# Why the Mo–Cu crossing exists, and when it vanishes

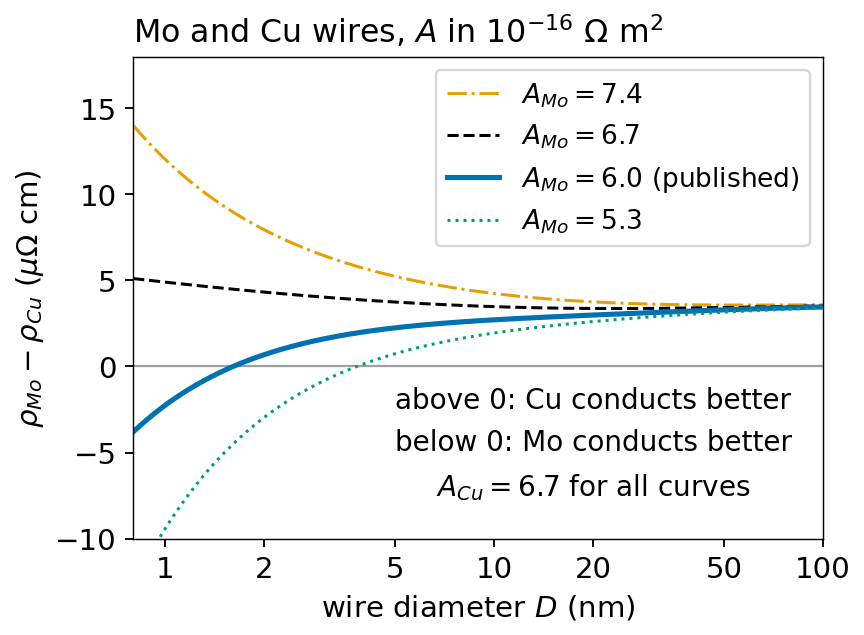

The curves come from a classical model of round wires with diffusely scattering walls. $A=\rho_0\lambda$ is bulk resistivity times electron mean free path. Only molybdenum's $A$ is varied.

1. **On the right, the four curves run together.** In thick wires most electrons never reach the wall, so $A$ hardly matters. What remains is close to the difference in bulk resistivity, $5.3-1.7=3.6\ \mu\Omega\,\mathrm{cm}$, in copper's favour.

2. **On the left, they fan out in equal steps.** In a very thin wire the wall ends most flights, and the leading term of the resistivity is $A/D$. Neighbouring curves differ by 0.7 in $A_{Mo}$, so at the left edge, $D=0.8$ nm, they should lie about
$$\frac{0.7\times10^{-16}\ \Omega\,\mathrm{m}^2}{0.8\times10^{-9}\ \mathrm{m}}\approx 8.8\ \mu\Omega\,\mathrm{cm}$$
apart. Check this between the orange, black and blue curves.

3. **Only the blue and teal curves reach zero.** These are the cases with $A_{Mo}<A_{Cu}$. Molybdenum's surface advantage grows as $1/D$, so in this model even a tiny advantage in $A$ must eventually repay the bulk deficit. Balancing the two gives
$$D_\times\approx\frac{A_{Cu}-A_{Mo}}{3.6\ \mu\Omega\,\mathrm{cm}},$$
or 1.9 nm for blue. The drawn zero lies at a smaller diameter.

4. **The dashed curve shows why.** Here the two values of $A$ are equal and the $A/D$ terms cancel, yet the curve climbs towards thin wires. Some electrons fly almost along the axis, and their paths to the wall remain long however thin the wire is. Bulk collisions cut these flights short, more severely in molybdenum, whose mean free path at equal $A$ is about a third of copper's. Bulk scattering therefore still counts against molybdenum, and its deficit grows as the wire thins.

5. **The dashed curve also corrects the estimate.** Go straight up from the blue zero to the dashed curve and read its height. Put that height in place of 3.6 in the formula, and the result falls close to the zero from which you started. The crossing sits where the surface advantage equals this larger deficit.

6. **Between blue and dashed, the crossing disappears.** As $A_{Mo}$ rises towards $A_{Cu}$, the zero moves to ever thinner wires; at equality there is none left. That takes an increase of only $0.7/6.0\approx12\,\%$ over the published value. Even the blue crossing belongs to a wire several atoms across, where classical paths are at best a guide. Copper's lead at 10 nm is sturdier: all four curves are above zero there.